\section*{Circle degeneracy of source-pull noise extraction}

Source-pull extraction finds the noise parameters of a two-port from its noise factor $F$ at several known source admittances $Y_s$. Take a linear two-port at fixed frequency and bias, and a source conductance $G_s>0$. Answer each question before reading on.

\subsection*{Four unknowns}

Refer the noise to the input as an rms voltage $e_n$ and current $i_n$ in a narrow band $\Delta f$, independent of the source and its noise. With reference temperature $T_0$ and $P=4k_BT_0\Delta f$,
\begin{equation}
F=1+\frac{\langle|i_n+Y_se_n|^2\rangle}{PG_s}.
\end{equation}
Normalise to a real impedance $Z_0$, writing $y=Z_0Y_s=g+jb$ with $j^2=-1$. Expanding the square gives
\begin{equation}\label{eq:F}
F=A+B\,\frac{|y|^2}{g}+\frac{C}{g}+D\,\frac{b}{g},
\end{equation}
where $B=\langle|e_n|^2\rangle/(PZ_0)$, $C=Z_0\langle|i_n|^2\rangle/P$ and $A-1-jD=2\langle e_ni_n^*\rangle/P$. The noise correlation matrix is positive definite when
\begin{equation}\label{eq:pos}
B>0,\qquad 4BC>(A-1)^2+D^2 .
\end{equation}
The noise resistance is $R_n=BZ_0$. Minimising $F$ over $b$ and then $g$ gives $F_{\min}=A+\sqrt{4BC-D^2}$.

The Smith-chart coordinate is $\Gamma=(1-y)/(1+y)=u+jv$, with $|\Gamma|<1$. Then $g=(1-|\Gamma|^2)/|1+\Gamma|^2$ and $b=-2v/|1+\Gamma|^2$.

\paragraph{Predict.} Which functions of $u$ and $v$ appear in $W=(1-|\Gamma|^2)F$?

\paragraph{Answer.} Substitution in \eqref{eq:F} leaves four:
\begin{equation}\label{eq:W}
W=k_0+k_1u+k_2v+k_3(u^2+v^2),
\end{equation}
with $k_0=A+B+C$, $k_1=2(C-B)$, $k_2=-2D$ and $k_3=B+C-A$. This change of unknowns has the inverse
\begin{equation}\label{eq:back}
A=\frac{k_0-k_3}{2},\quad B=\frac{k_0+k_3-k_1}{4},\quad C=\frac{k_0+k_3+k_1}{4},\quad D=-\frac{k_2}{2}.
\end{equation}

\subsection*{The smallest model: four source points}

Four linear unknowns need at least four readings. Put three points on a circle of radius $0<r<1$, at $\Gamma_1=r$, $\Gamma_2=jr$ and $\Gamma_3=-r$. Let the fourth slide along $\Gamma_4=-js$, with $0\le s<1$. The readings obey
\begin{equation}
\begin{pmatrix}W_1\\W_2\\W_3\\W_4\end{pmatrix}
=M\begin{pmatrix}k_0\\k_1\\k_2\\k_3\end{pmatrix},\qquad
M=\begin{pmatrix}1&r&0&r^2\\1&0&r&r^2\\1&-r&0&r^2\\1&0&-s&s^2\end{pmatrix}.
\end{equation}

\paragraph{Predict.} For which $s$ does the fourth reading add no information?

\paragraph{Answer.} Subtract $r^2$ times the first column from the last. A single entry, $s^2-r^2$, survives in that column, so
\begin{equation}\label{eq:det}
\det M=2r^2(s^2-r^2).
\end{equation}
The first three readings fix $k_1$, $k_2$ and the combination $m=k_0+k_3r^2$:
\begin{equation}\label{eq:three}
m=\frac{W_1+W_3}{2},\qquad k_1=\frac{W_1-W_3}{2r},\qquad k_2=\frac{W_2-m}{r}.
\end{equation}
For $s\ne r$ the fourth separates $k_0$ from $k_3$:
\begin{equation}\label{eq:four}
k_3=\frac{W_4-m+k_2s}{s^2-r^2},\qquad k_0=m-k_3r^2 .
\end{equation}
At $s=r$ it lies on the circle and equals $W_4=W_1+W_3-W_2$, which is already known.

\paragraph{Predict.} What change of the parameters is invisible on the circle?

\paragraph{Answer.} Adding $t(|\Gamma|^2-r^2)$ to $W$, for any real $t$, alters no reading there. By \eqref{eq:back},
\begin{equation}\label{eq:null}
\Delta A=-\frac{t(1+r^2)}{2},\qquad \Delta B=\Delta C=\frac{t(1-r^2)}{4},\qquad \Delta D=0 .
\end{equation}

\subsection*{Two transistors with the same readings}

Model an InP high-electron-mobility transistor at 94 GHz by the assumed values $A=1.2$, $B=0.2$, $C=0.4$ and $D=0.4$, with $Z_0=50\,\Omega$. The numbers below belong to this model. Choose $r=0.7$, and build a twin from \eqref{eq:null} with $t=0.5$. Both satisfy \eqref{eq:pos}, so positivity excludes neither. Equation \eqref{eq:F} gives:

\begin{center}
\begin{tabular}{lcc}
 & Model & Twin\\ \hline
$F$ at $\Gamma=r$ & 3.502 & 3.502\\
$F$ at $\Gamma=jr$ & 1.855 & 1.855\\
$F$ at $\Gamma=-r$ & 2.404 & 2.404\\
$F$ at $\Gamma=-jr$ & 4.051 & 4.051\\
$F$ at $\Gamma=0$ & 1.800 & 1.555\\ \hline
$F_{\min}$ & 1.600 & 1.401\\
$R_n$ ($\Omega$) & 10.0 & 13.2
\end{tabular}
\end{center}

The four readings on the circle coincide, although $F_{\min}$ and $R_n$ differ. The centre tells the two apart. With $s=0$, equations \eqref{eq:three} and \eqref{eq:four} turn the model's readings into $k_0=1.80$, $k_1=0.400$, $k_2=-0.800$ and $k_3=-0.600$, and \eqref{eq:back} returns the assumed values.

\paragraph{Predict.} The fourth noise factor carries an error $\delta$. What happens to $R_n$ as $s$ approaches $r$?

\paragraph{Answer.} Equation \eqref{eq:three} is unaffected, so the solution moves along \eqref{eq:null} with $t=(1-s^2)\delta/(s^2-r^2)$:
\begin{equation}
\Delta R_n=\frac{Z_0(1-r^2)(1-s^2)}{4(s^2-r^2)}\,\delta .
\end{equation}
This diverges as $1/|s-r|$. For $\delta=-0.01$ the shift is $0.130\,\Omega$ at $s=0$, $0.314\,\Omega$ at $s=0.6$ and $2.40\,\Omega$ at $s=0.69$.

The shift grows without bound along a line of slope $-1$ as the fourth point nears the circle from inside, as seen in the logarithmic plot of $\Delta R_n$ against $r-s$ for $r=0.7$ and $\delta=-0.01$. That line is the limit $Z_0(1-r^2)^2|\delta|/[8r(r-s)]$ of the full result. The shift is smallest with the point at the centre, $r-s=0.7$, and exceeds the model's whole $R_n=10.0\,\Omega$ once $r-s$ falls below about $0.0023$.

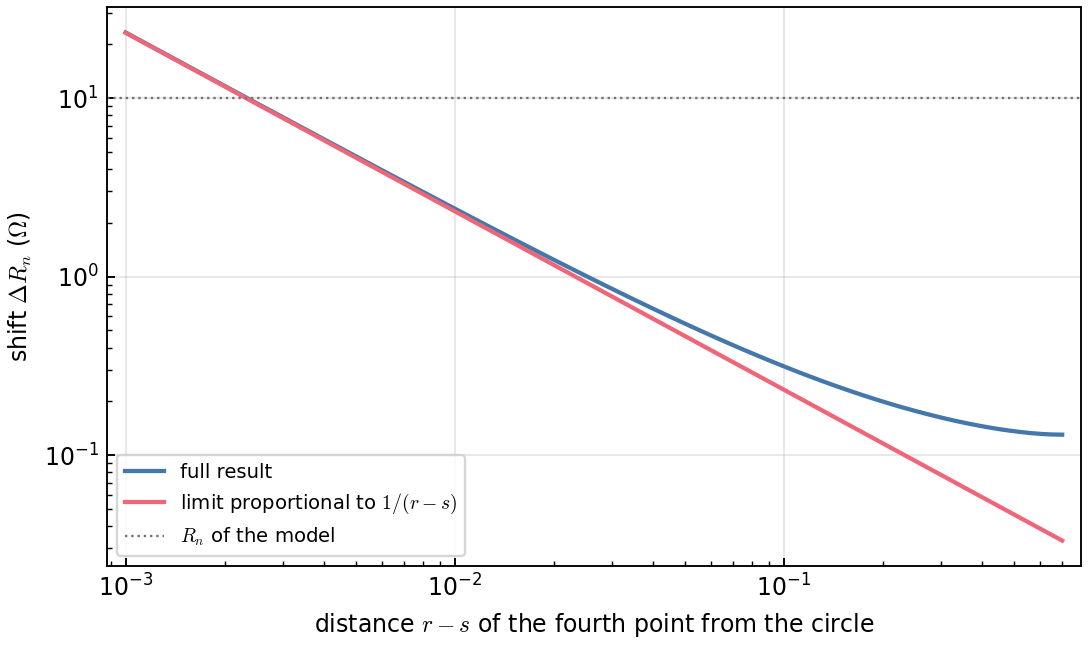

\subsection*{The general statement}

\paragraph{Predict.} Would more points on the circle, or an off-centre circle, remove the degeneracy?

\paragraph{Answer.} Neither would. For $n\ge2$ distinct points, $M$ has rows $(1,u_i,v_i,u_i^2+v_i^2)$. The factors $1-|\Gamma_i|^2$ are nonzero and \eqref{eq:back} is invertible, so the fit of \eqref{eq:F} has the same rank as $M$. Its least-squares normal matrix is singular if and only if $Mc=0$ for some real $c\ne0$, that is, if
\begin{equation}
c_0+c_1u_i+c_2v_i+c_3(u_i^2+v_i^2)=0\qquad\text{for every } i .
\end{equation}
This describes a circle when $c_3\ne0$ and a straight line when $c_3=0$, and every circle or line has this form.

For four points, let the first three span a triangle of signed area $S$, positive anticlockwise, whose circumcircle has centre $\Gamma_c$ and radius $\rho$. Column operations replace the last column of $M$ by $|\Gamma_i-\Gamma_c|^2-\rho^2$, giving
\begin{equation}
\det M=2S\left(|\Gamma_4-\Gamma_c|^2-\rho^2\right).
\end{equation}
The model's result \eqref{eq:det} is the case $S=r^2$, $\Gamma_c=0$, $\rho=r$.

Any three points lie on a circle or line. The linear fit therefore has a unique solution if and only if it uses four or more source points that do not all lie on one circle or line of the Smith chart.